\paragraph{Premises.}
Take QED with one lepton of mass $1$, in Feynman gauge, with metric $(+,-,-,-)$ and $\hat p=\gamma^\mu p_\mu$. Each $n$-loop quantity is a coefficient of $(\alpha/\pi)^n$. We seek $a^{(4)}$, the part of the two-loop anomaly $(g-2)/2$ without lepton loops, renormalised on shell. It comes from two self-energy diagrams with lepton lines $1,2,3$ and photons $a,b$. In the crossed diagram 4a, $a$ spans lines $1,2$ and $b$ spans $2,3$. In the rainbow 4b, $a$ spans all three and $b$ spans line $2$.

Line $i$ has a Schwinger parameter $z_i>0$. For each photon, $dz_i$ includes the Pauli--Villars factor $e^{-\lambda^2z_i}-e^{-\Lambda^2z_i}$, with photon mass $\lambda$ and cutoff $\Lambda>\lambda$. Removing the regulators means $\Lambda\to\infty$, $\lambda\to0$. Wick rotation gives
\begin{equation}\label{gauss}
\int\frac{d^4\ell}{i\pi^2}\,e^{W\ell^2}\,\bigl(1,\ \ell^\mu\ell^\nu\bigr)=\frac1{W^2}\Bigl(1,\ -\frac12\,\frac{g^{\mu\nu}}{W}\Bigr).
\end{equation}

\paragraph{Three vertex diagrams make one self-energy.}
Let $\Pi_\mu$ be the kinetic momentum in a constant external field, and work to first order in the constant $f_{\mu\nu}=[\Pi_\mu,\Pi_\nu]$. Then $P=\gamma^\mu\Pi_\mu$ obeys $P^2=\Pi^2+\phi$, with $\phi=\frac12\gamma^\mu\gamma^\nu f_{\mu\nu}$. With $S_F=(P-1)^{-1}$ and the full propagator $(P-1-\Sigma)^{-1}$, the Feynman rules read
\begin{equation}
\Sigma_2=\mathcal R[S_F],\quad \Sigma_{4b}=\mathcal R[S_F\Sigma_2S_F],\quad
\mathcal R[X]=\frac14\int\frac{d^4k}{i\pi^2}\frac{\gamma^\mu X(\Pi-k)\gamma_\mu}{k^2}.
\end{equation}
The part linear in the field attaches the external photon to each lepton line in turn. This is the Ward-identity sum of vertices: gauge invariance makes the potential enter through $\Pi$.

\paragraph{How the moment is read off.}
Represent an operator by the function of $p$ that reproduces it when the $\Pi_\mu$ are ordered symmetrically. A product $XY$ then acquires the extra term $\frac12f_{\mu\nu}\partial^\mu X\,\partial^\nu Y$. This vanishes for two functions of $p^2$ and cancels in an anticommutator with a scalar function. Hence, with $T_p=\{\hat p,\phi\}$ and $h=h(p^2)$,
\begin{equation}\label{symbol}
h(P^2)\mapsto h+\phi h',\qquad P\,h(P^2)\mapsto\hat p\,h+\tfrac12T_ph'.
\end{equation}
Between states with $P\psi=\psi$,
\begin{equation}\label{proj}
\hat p\to1,\quad T_p\to2\phi,\quad p^2\to1-\phi,\qquad \Sigma\to\text{const}-\tfrac12M\phi .
\end{equation}
The mass counterterm cancels the constant. Squaring $P=1-\frac12M\phi$ gives $\Pi^2+(1+M)\phi=1$, so $M$ is the contribution to the anomaly.

\paragraph{The one-loop pieces.}
Name the lines $2$ and $b$, and put
\begin{equation}
u=z_2+z_b,\quad x=z_b/u,\quad y=1-x,\quad w=uxy,\quad V_S=z_2-w=uy^2 .
\end{equation}
Write $S_F=-(P+1)\int dz_2\,e^{-z_2(1-P^2)}$ and $1/k^2=-\int dz_b\,e^{z_bk^2}$. The contraction $\gamma^\mu\cdots\gamma_\mu$ multiplies antisymmetric products of $0,1,2,3$ Dirac matrices by $4,-2,0,2$; $\phi$ has rank two and $T_p$ rank three. Completing the square makes the lepton momentum $xp+\ell$, so
\begin{equation}\label{one}
\Sigma_2=\frac14\int\frac{dz_2\,dz_b}{u^2}\,e^{-z_2+wp^2}\,(4-2x\hat p+wT_p).
\end{equation}
Let $d\mu=dz_2\,dz_b\,u^{-2}e^{-V_S}=dx\,du\,u^{-1}e^{-uy^2}$. Rule \eqref{proj} gives the moment $M_2$. At $f=0$ the on-shell value is $\delta m_2$ and the slope $d\Sigma_2/d\hat p$ is $B_2=B^{\rm UV}+\tilde B$:
\begin{equation}
\begin{aligned}
M_2&=\int d\mu\,wy,&\delta m_2&=\int d\mu\,(1-\tfrac12x),\\
B^{\rm UV}&=-\tfrac12\int d\mu\,x,&\tilde B&=\int d\mu\,w(2-x).
\end{aligned}
\end{equation}
The vertex $\mathcal R[S_F\gamma^\nu S_F]$ equals $L_2\gamma^\nu$ on shell. Its two lepton parameters enter through their sum $uy$, which gives a weight $-uy/4$ in $d\mu$. Its numerator is $-2/u$ from the $\ell\ell$ term of \eqref{gauss}, plus $-2(1-4x+x^2)$. These terms define $L_2=L^{\rm UV}+\tilde L$:
\begin{equation}\label{vertex}
L^{\rm UV}=\tfrac12\int d\mu\,y,\qquad \tilde L=\tfrac12\int d\mu\,uy\,(1-4x+x^2).
\end{equation}
Without regulators the $u$ integral leaves $-dy/y$ in $\tilde L$ and $+dy/y$ in $\tilde B$ near $y=0$. These infrared divergences cancel in the sum:
\begin{equation}\label{dB}
\Delta B_2\equiv\tilde L+\tilde B\to\int_0^1\frac{1+x}2\,dx=\frac34,\qquad M_2\to\int_0^1x\,dx=\frac12 .
\end{equation}

\paragraph{Where the rainbow integrand comes from.}
By \eqref{symbol}, the factor $e^{wp^2}(4-2x\hat p+wT_p)$ in \eqref{one} represents
\begin{equation}
(4-2xP)e^{wP^2}+we^{wp^2}\bigl[(1+x)T_p-4\phi\bigr].
\end{equation}
The first term commutes with $S_F$. The second is already linear in $f$, so it multiplies as an ordinary matrix. Lines $1$ and $3$ enter through $z=z_1+z_3$, with $dz_1dz_3\to z\,dz$. Put $s=z+w$, $q=p-k$, $t=q^2$, and expand
\begin{equation}
(4-2xP)(P+1)^2=n_0(P^2)+Pn_1(P^2),\quad n_0(t)=4+4yt,\quad n_1(t)=8-2x(1+t).
\end{equation}
Apart from rank-two terms, $(\hat q+1)\phi(\hat q+1)$ equals $T_q$ and $(\hat q+1)T_q(\hat q+1)$ equals $(1+t)T_q$. The outer contraction therefore leaves $e^{st}$ times
\begin{equation}
4n_0-2n_1\hat q+\bigl\{-2x+sn_1+2w[(1+x)(1+t)-4]\bigr\}T_q .
\end{equation}
Set $W=s+z_a$, $A=z_a/W$ and $\eta=1-A=s/W$. By \eqref{gauss}, the $k$ integral gives $W^{-2}e^{sAp^2}$ and replaces $q$ by $Ap$, $t$ by $A^2p^2-2/W$, and $tq$ by $Ap\,(A^2p^2-3/W)$. With the prefactor $-1/16$, rule \eqref{proj} yields
\begin{equation}\label{M4b}
\begin{gathered}
M_{4b}=\int z\,dz\,dz_a\,dz_2\,dz_b\,\frac{Ne^{-V}}{U^2},\qquad U=uW,\qquad V=V_S+\frac{s^2}W,\\
N=F_0+sF_1+w\,(H_0/s+H_1),
\end{gathered}
\end{equation}
where
\begin{equation}
\begin{aligned}
F_0&=A[y(4-6A)+x(1-2A^2)],&H_0&=-\tfrac32A\eta(1+x),\\
F_1&=\tfrac12A\eta[4yA+x(2-4\eta+\eta^2)],&H_1&=\tfrac12A[(1+x)(1+A^2)-4].
\end{aligned}
\end{equation}

\paragraph{What is a limit and what is a definition.}
Let $G$ be the rainbow, $S=\{2,b\}$ its subdiagram, and $G/S$ the diagram with $S$ shrunk to a point. Then $U_S=u$, $U_{G/S}=z+z_a$ and $V_{G/S}=z^2/(z+z_a)$. Under $z_2,z_b\to\epsilon z_2,\epsilon z_b$, the quantities $u,w,V_S$ scale as $\epsilon$ while $x$ stays fixed, so
\begin{equation}
U=U_SU_{G/S}\,[1+O(\epsilon)],\qquad V=V_{G/S}+V_S+w(1-A^2)+O(\epsilon^2).
\end{equation}
The measure $dz_2dz_b/u^2$ is scale invariant, so the order $\epsilon^0$ of $N$ produces a logarithmic divergence. Kinoshita's $K$-operation keeps that order of $N$ and substitutes
\begin{equation}\label{K}
U\to U_SU_{G/S},\qquad V\to V_S+V_{G/S}.
\end{equation}
The second substitution is a definition: it retains $V_S$ and drops $w(1-A^2)$, although both are of order $\epsilon$. Neither affects the leading order, so the subtracted integrand gains a factor $\epsilon$ point by point. Since all these functions are homogeneous, integrating out the common scale gives the same subtraction on the simplex $\sum z_i=1$.

\paragraph{Why the subtraction factorises.}
The functions $V_S$ and $V_{G/S}$ depend on disjoint parameters, and retaining $V_S$ restores the on-shell measure $d\mu$. Setting $w=0$ everywhere outside $V_S$ replaces the inner self-energy by $\int d\mu\,(1-\frac12xP)=\delta m_2+B^{\rm UV}(P-1)$. Because $S_F(P-1)S_F=S_F$,
\begin{equation}
KM_{4b}=\delta m_2M_{2^*}+B^{\rm UV}M_2,
\end{equation}
where $M_{2^*}$ is the moment of $\mathcal R[S_F^2]$.

In 4a, $U=(z_1+z_2+z_a)(z_2+z_3+z_b)-z_2^2$. Scaling the vertex subdiagram $S=\{1,2,a\}$ again gives $U_SU_{G/S}$ at leading order, and $S$ contributes $O(\epsilon)$ to the exponent. Its three parameters supply $\epsilon^3$ against $\epsilon^2$ from $U^2$, so a divergence requires the $\ell\ell$ term, proportional to $1/U_S$. A field insertion inside $S$ removes a power of $\ell$ or adds a factor $z_i$, and converges. Thus \eqref{K} and \eqref{vertex} give $L^{\rm UV}M_2$, and the same holds for $\{2,3,b\}$. These subdiagrams overlap, so Zimmermann's forest formula contains no product of their subtractions.

\paragraph{What survives in the infrared.}
In the rainbow, let $z\sim1/\delta$ and $z_a\sim1/\delta^2$ with $\delta\to0$ at fixed $u,x$. Then $A\to1$, $V$ stays finite, and $z\,dz\,dz_a/W^2$ becomes scale invariant. The terms $F_0+sF_1$ cancel against their $K$-subtraction, but $wH_1\to-wy$ remains and diverges logarithmically at $\lambda=0$. Subtract a further term built with \eqref{K} and the numerator
\begin{equation}
wH_I,\qquad H_I=\tfrac12y(1-4A+A^2),
\end{equation}
with $A$ taken at $w=0$. It has the same infrared limit, and its factor $w$ makes it ultraviolet convergent. By \eqref{vertex} it integrates to $\tilde LM_2$. Define
\begin{equation}\label{delta}
\begin{aligned}
\Delta M_{4a}&=M_{4a}-2L^{\rm UV}M_2,\\
\Delta M_{4b}&=M_{4b}-\delta m_2M_{2^*}-B^{\rm UV}M_2-\tilde LM_2 .
\end{aligned}
\end{equation}

\paragraph{Returning to the mass shell.}
On-shell renormalisation inserts $-\delta m_2-B_2(P-1)$ into the lepton line of $\Sigma_2$ and $-L_2\gamma^\mu$ at each of its two vertices. The overall counterterms are proportional to $1$ and $P-1$ and give no moment. Hence
\begin{equation}
a^{(4)}=M_{4a}-2L_2M_2+M_{4b}-\delta m_2M_{2^*}-B_2M_2 .
\end{equation}
On inserting \eqref{delta}, the mass terms cancel and the coefficient of $M_2$ becomes $-2\tilde L+\tilde L-\tilde B$. Therefore
\begin{equation}\label{result}
a^{(4)}=\Delta M_{4a}+\Delta M_{4b}-\Delta B_2\,M_2 .
\end{equation}

\paragraph{Why the regulators can be removed from $\Delta M_{4b}$.}
In \eqref{M4b} use $s>w$ in place of $z$, and in the subtractions rename $z$ as $s$. All terms then share one exponent and the same regulator factors. With $r=w/s$ and $\rho=y/x$, the exponent is $-sD$, where $D=\eta+\rho r$. The measure is $dx\,d\eta\,ds\,dr/r$, times $(1-r)_+=\max(1-r,0)$ in the unsubtracted term. Without regulators the $s$ integral gives
\begin{equation}\label{three}
\begin{aligned}
\Delta M_{4b}=\int_0^1dx\int_0^1d\eta\int_0^\infty dr\,\Bigl[&-\min(1,1/r)\Bigl(\frac{F_0}D+\frac{F_1}{D^2}\Bigr)\\
&+(1-r)_+\Bigl(\frac{H_0}D+\frac{H_1}{D^2}\Bigr)-\frac{H_I}{D^2}\Bigr].
\end{aligned}
\end{equation}
Here $F_1$ and $H_1-H_I$ contain a factor $\eta\le D$, while $H_I$ contains $y$, with $yr\le D$. After writing $H_1=(H_1-H_I)+H_I$ and combining the $H_I$ terms, each term is bounded in modulus by a constant times $\min(1,1/r)/D$. With $\ell_1=\ln(1+\rho/\eta)$ and $\ell_2=\ln(1+\eta/\rho)$,
\begin{equation}\label{J}
\int_0^\infty\frac{\min(1,1/r)}D\,dr=\frac{\ell_1}\rho+\frac{\ell_2}\eta\le\frac2{\sqrt{\rho\eta}},
\end{equation}
since $\ln(1+v)\le\sqrt v$. This bound is integrable over $x$ and $\eta$, and the regulator factors lie between $0$ and $1$. Dominated convergence therefore justifies \eqref{three}.

\paragraph{Numerical illustration: the rainbow.}
Besides \eqref{J} we need
\begin{equation}
\int_0^1\frac{1-r}D\,dr=\frac{(\eta+\rho)\ell_1-\rho}{\rho^2},\qquad \int_0^\infty\frac{dr}{D^2}=\frac1{\rho\eta};
\end{equation}
the remaining $1/D^2$ integrals follow by applying $-\partial_\eta$. The $r$ integral in \eqref{three} becomes $x(Q_0+Q_1\ell_1+Q_2\ell_2)$, with
\begin{equation}
\begin{aligned}
Q_0&=A(2-4A)/\rho-\tfrac12(2-5\eta+4\eta^2),\\
Q_1&=-\tfrac12A(11-15A)-A(4-6A)/\rho-A\eta(2-4A)/\rho^2,\\
Q_2&=-\tfrac12A(8\rho+4-3\eta).
\end{aligned}
\end{equation}
Put $C=4\rho+\frac{23}4\rho^2+\frac52\rho^3$ and $E=\frac92\rho+\frac52\rho^2$. Integrating the logarithms by parts gives
\begin{equation}
\begin{aligned}
\int_0^1Q_0\,d\eta&=-\frac1{3\rho}-\frac5{12},\\
\int_0^1Q_1\ell_1\,d\eta&=(1+C)\ln(1+1/\rho)-\frac14\ln(1+\rho)-E-\frac32+\frac1{3\rho},\\
\int_0^1Q_2\ell_2\,d\eta&=-\Bigl(\frac34+C\Bigr)\ln(1+1/\rho)+E+\frac{31}{24}.
\end{aligned}
\end{equation}
The sum is $-\frac14\ln\rho-\frac58$, so
\begin{equation}
\Delta M_{4b}=\int_0^1x\Bigl[\frac14\ln\frac x{1-x}-\frac58\Bigr]dx=\frac18-\frac5{16}=-\frac3{16}.
\end{equation}
Numerically, $\Delta M_{4b}=-0.1875$, and \eqref{dB} gives $\Delta B_2M_2=0.3750$. By \eqref{result}, the rainbow and the residual renormalisation together contribute $a^{(4)}-\Delta M_{4a}=-0.5625$ when the regulators are removed.

The fraction $x=z_b/u$ is the last variable to be integrated, and the figure shows against it, without regulators, the integrand of $\Delta M_{4b}$, the integrand $-\frac12(1+x)M_2$ of $-\Delta B_2M_2$ with $M_2=\frac12$ held fixed, and their sum. The rainbow integrand is negative up to $x=0.924$ and then rises with an integrable logarithm as $x\to1$, while the residual renormalisation is finite and negative throughout. The signed areas under the three curves are $-0.1875$, $-0.3750$ and $-0.5625$.

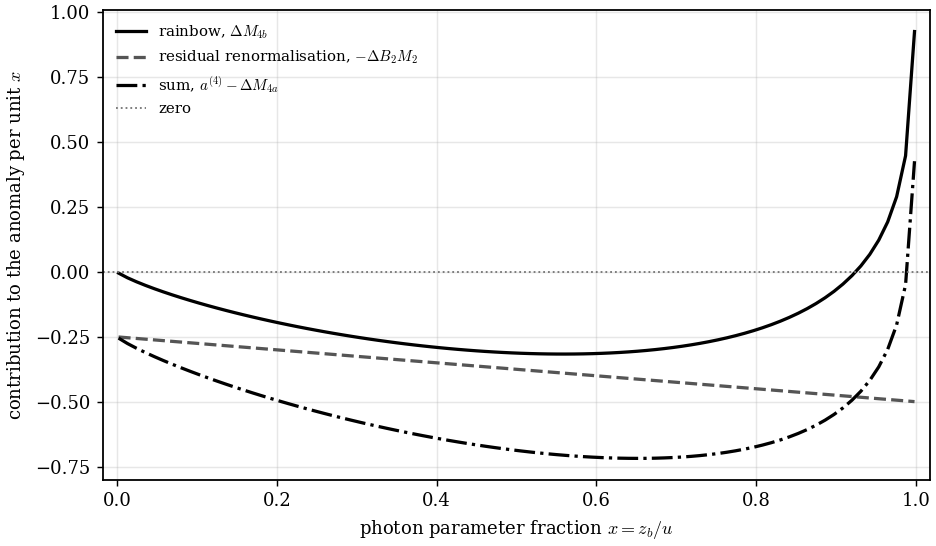

